# Chlorine and step-flow growth on tilted InP (001)

## Problem

A model InP (001) surface is tilted by $f$ = 1° and grows by chloride vapour epitaxy. The tilt produces parallel, equally spaced steps of assumed height $h$ = 0.3 nm. Indium adatoms limit growth. If every one of them were incorporated, the surface would grow at $R_m$ = 3 nm/s.

Without adsorbed chlorine, the adatom diffusion length has the assumed value $d_0$ = 20 nm. Chlorine then blocks an assumed fraction $q$ = 0.75 of the hop sites.

Find:

1. the growth rate without and with chlorine;
2. the tilt at which the growth rate reaches 0.9 of $R_m$ in each case.

**Premises and conventions**

- Both step edges of a terrace are perfect sinks, and no islands nucleate on the terrace.
- The steps move slowly enough for the adatom profile to be steady.
- $n$ is the adatom density per area in excess of its equilibrium value at a step. $F$ is the net arrival rate per area at $n=0$, and $\tau$ is the adatom lifetime before desorption.
- Chlorine changes neither $F$ nor $\tau$. Each hop attempt finds its target blocked with probability $q$, independently of earlier attempts.
- $R$ is the growth rate along [001].

## Solution

### Step 1: Diffusion length with chlorine

Let $x$ run across the terrace, perpendicular to the steps. An adatom attempts hops of length $s$ along $\pm x$, with equal probability, at a total rate $\nu$. In time $t$ it makes $\nu t$ attempts on average, of which a fraction $1-q$ succeeds. The directions are independent, so the mean-square displacement is

$$\langle x^2\rangle=\nu t(1-q)s^2=2Dt .$$

Hence $D=D_0(1-q)$ with $D_0=\nu s^2/2$. With $d=\sqrt{D\tau}$ and fixed $\tau$,

$$d=d_0\sqrt{1-q}.$$

For the chlorinated surface, $d$ = (20 nm) × √(1 − 0.75) = 10 nm.

### Step 2: Adatom profile on one terrace

A step of height $h$ descends over each terrace width $L$, so

$$L=\frac{h}{\tan f}.$$

This gives $L$ = (0.3 nm)/tan(1°) = 17.2 nm.

Place $x=0$ at the terrace centre. Arrival, desorption and diffusion balance:

$$D\frac{d^2n}{dx^2}-\frac{n}{\tau}+F=0,\qquad n(\pm L/2)=0 .$$

The solution is

$$n(x)=F\tau\left[1-\frac{\cosh(x/d)}{\cosh(L/2d)}\right].$$

### Step 3: Growth rate

The two edges together capture, per unit step length and time,

$$-2D\left.\frac{dn}{dx}\right|_{x=L/2}=2Fd\tanh\frac{L}{2d},$$

where $D\tau=d^2$ has been used. In steady step flow, each step receives this amount from its two neighbouring half-terraces.

Let each captured adatom add a crystal volume $\Omega$. Dividing the added volume by the terrace width gives the growth rate. Since $R_m=\Omega F$,

$$R=R_m\frac{2d}{L}\tanh\frac{L}{2d}=R_m\frac{\tanh u}{u},\qquad u=\frac{L}{2d}.$$

The numbers for the 1° surface are:

| Surface | $d$ (nm) | $u=L/(2d)$ | $R/R_m$ | $R$ (nm/s) |
|---|---:|---:|---:|---:|
| without chlorine | 20 | 0.430 | 0.943 | 2.83 |
| with chlorine | 10 | 0.859 | 0.810 | 2.43 |

For the chlorinated surface, for example, $u$ = (17.2 nm)/(2 × 10 nm) = 0.859. The difference $R_m-R$ is the part lost to desorption. Chlorine raises it from 0.172 nm/s to 0.571 nm/s.

### Step 4: Tilt needed to approach saturation

The derivative

$$\frac{d}{du}\frac{\tanh u}{u}=\frac{2u-\sinh 2u}{2u^2\cosh^2u}$$

is negative for $u>0$, because $\sinh 2u>2u$. The ratio $R/R_m$ therefore falls steadily from 1 towards 0 as $u$ grows, and each target between these limits belongs to one value $u_s$. For the target 0.9, solving

$$\frac{\tanh u_s}{u_s}=\frac{R}{R_m}$$

numerically gives $u_s$ = 0.584. Inserting $L=h/\tan f_s$ into $u_s=L/(2d)$ yields

$$\tan f_s=\frac{h}{2du_s}=\frac{h}{2d_0u_s\sqrt{1-q}} .$$

- Without chlorine: $\tan f_s$ = (0.3 nm)/(2 × 20 nm × 0.584), so $f_s$ = 0.736°.
- With chlorine: $\tan f_s$ = (0.3 nm)/(2 × 10 nm × 0.584), so $f_s$ = 1.47°.

## Answer

At 1° tilt, the model grows at 2.83 nm/s without chlorine and at 2.43 nm/s with it. The tilt needed for 0.9 of $R_m$ moves from 0.736° to 1.47°. The 1° surface meets this target without chlorine and misses it with chlorine.

For any chosen target, blocking multiplies the required $\tan f$ by $1/\sqrt{1-q}$, here 2. Chlorine thus delays saturation to larger tilt.

How far must the surface be tilted before its growth rate approaches saturation, with and without chlorine? The plot shows $R$ against $f$ for $h$ = 0.3 nm, $d_0$ = 20 nm and $R_m$ = 3 nm/s, with $q$ = 0.75 for the chlorinated surface; the horizontal line marks 0.9 of $R_m$. The curve with chlorine runs below the other and reaches this line only at a larger tilt, so the 1° surface lies between the two crossings.

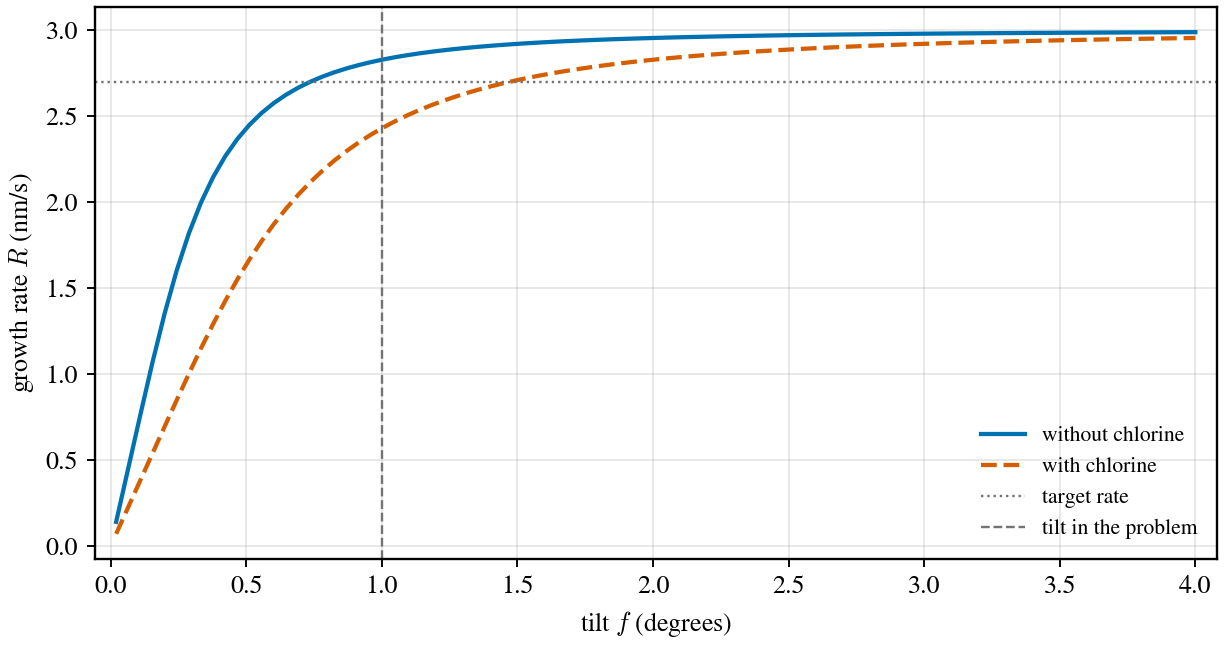

